The one-layer formula $n_H=IB/(e|V_H|)$ turns current $I$, magnetic field $B$ and Hall voltage $V_H$ into a sheet density. Suppose the film is really two n-type layers in parallel, measured at low field, with unit Hall factors. The apparent mobility $\mu_H$ is then the current-weighted mean of the layer mobilities. At fixed sheet resistance, shifting current between the layers changes $\mu_H$ and the true electron density $n$ (the dose) linearly, so the dose follows a chord of the hyperbola $n_H\propto1/\mu_H$.

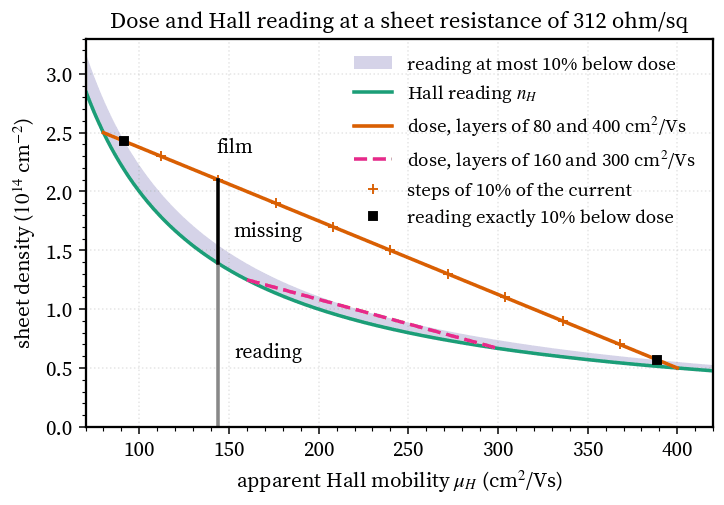

The formula is good to 10% wherever a chord runs inside the shaded band. The dashed chord never leaves it. The solid one leaves at the left black square, about 12 cm$^2$/Vs from its end. Since 10% of the current spans 32 cm$^2$/Vs, the fast layer may carry only about 4% of the current. The right end sets the same limit for the slow layer.

The relative error peaks at equal currents, where $n_H/n=4q/(1+q)^2$ for a mobility ratio $q\ge1$. Setting this to 0.9 gives the range: up to $q\approx1.9$, any division of the current is safe.

The reading alone cannot certify this. Go straight up from the green curve at 240 cm$^2$/Vs and compare the two doses that share that reading.